# The barrier thickness needed to hold a third level

A quantum well has a third level just below the barrier edge, and each barrier ends at a hard wall a distance $D$ beyond the interface. How large must $D$ be to keep the level below the edge? The answer can be read from a calculation with no walls at all: a one-band model with constant masses, abrupt interfaces, infinitely thick barriers and zero in-plane wavevector. The useful part of the curve is its far left, at barrier masses that no real barrier material has.

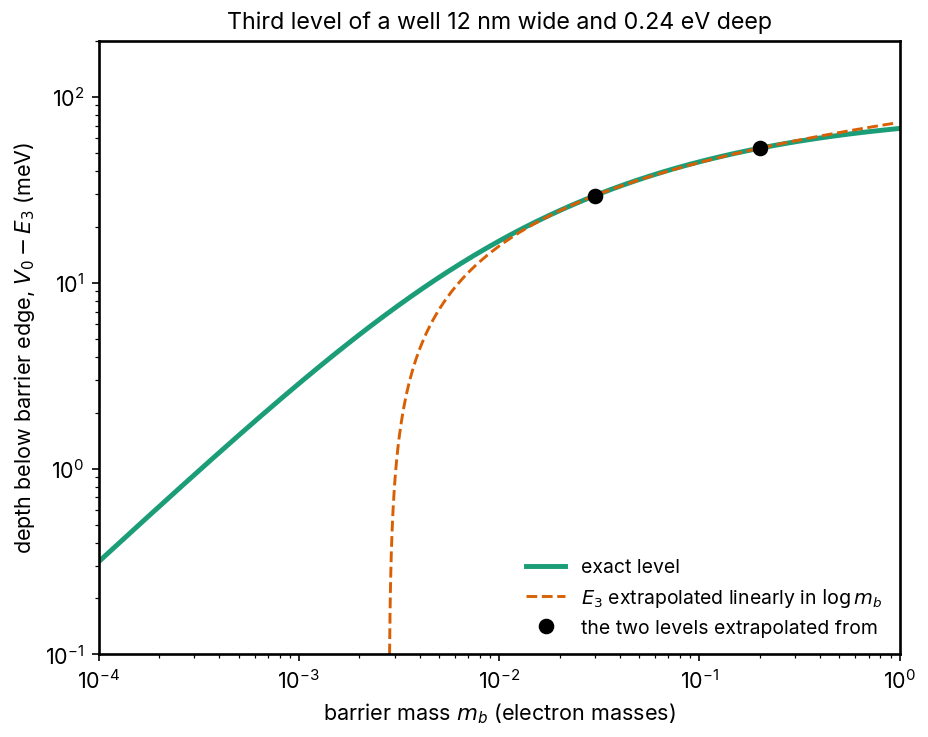

**The reading.** Where the teal curve meets the left axis, at $m_b=10^{-4}$, the binding energy $B=V_0-E_3$ is $0.32\pm0.02$ meV. Hence

$$\frac{B}{m_b}=3.2\pm0.2\ \text{eV}.$$

This ratio is useful only if it has settled to a constant. Follow the curve to $m_b=10^{-3}$ and see how far it falls short of 3.2 meV, the value for strict proportionality. The leading correction is itself linear in $m_b$, so only about a tenth of that relative shortfall remains at the left axis. It is smaller than the reading error.

**From energy to slope.** Outside the well the wavefunction decays as $e^{-\kappa x}$, with $B=\hbar^2\kappa^2/(2m_bm_e)$. Using $\hbar^2/(2m_e)=0.0381$ eV nm²,

$$\Gamma\equiv\frac{\kappa}{m_b}=\sqrt{\frac{B/m_b}{0.0381\ \text{eV nm}^2}}=9.2\pm0.3\ \text{nm}^{-1}.$$

The square root halves the relative error, from 6% to 3%.

$\Gamma$ is the value of $-\psi'/(m\psi)$ at the interface, the quantity that must match on both sides. At the left of the figure the level lies almost at the barrier edge, so the interior wavefunction is practically the one for $E=V_0$. That function knows only the width, depth and mass of the well. $\Gamma$ therefore belongs to the well, and the straight teal section is its signature: constant $\kappa/m_b$ means $B\propto m_b$.

**From slope to thickness.** Now put in the hard walls. When the level sits exactly at the edge, the wavefunction in the barrier is a straight line that reaches zero at the wall, so $-\psi'/\psi=1/D$ at the interface. The interior is again the $E=V_0$ solution and demands the same $\Gamma$. The critical distance follows:

$$D_c=\frac{1}{\Gamma m_b}=\frac{0.109\pm0.003\ \text{nm}}{m_b}.$$

The level lies below the edge for $D>D_c$. Although $\Gamma$ was read in the light-mass limit, this formula holds at every barrier mass, because the condition $E=V_0$ is now exact. For $m_b=0.092$, typical of AlGaAs beside GaAs, it gives $D_c=1.2$ nm. No value for the well's width, depth or mass had to be entered; the reading already contained their combined effect.

**A new case: the margin of a numerical box.** The dashed orange curve continues the trend between the two black points, taking $E_3$ as linear in $\log m_b$. It plunges where that line would carry the level across the barrier edge. Read the mass at the plunge and insert it in the formula for $D_c$. The result, between 35 and 40 nm, is the margin at which a hard-walled simulation would put its own crossing at the same mass. The simulation would then appear to confirm the extrapolation, while the teal curve passes that mass with several meV of binding left.

The rule also works in reverse. With a margin of 20 nm on each side, the third level of this well stays below the edge only for $m_b>0.109/20\approx0.0055$. Halving the margin doubles that limit.

For another well, one light-barrier calculation of the level in question supplies a new $\Gamma$, provided its binding energy falls in proportion to $m_b$. If the binding energy levels off instead, the state fits below the edge even with hard walls at the interfaces, and there is no minimum thickness to find.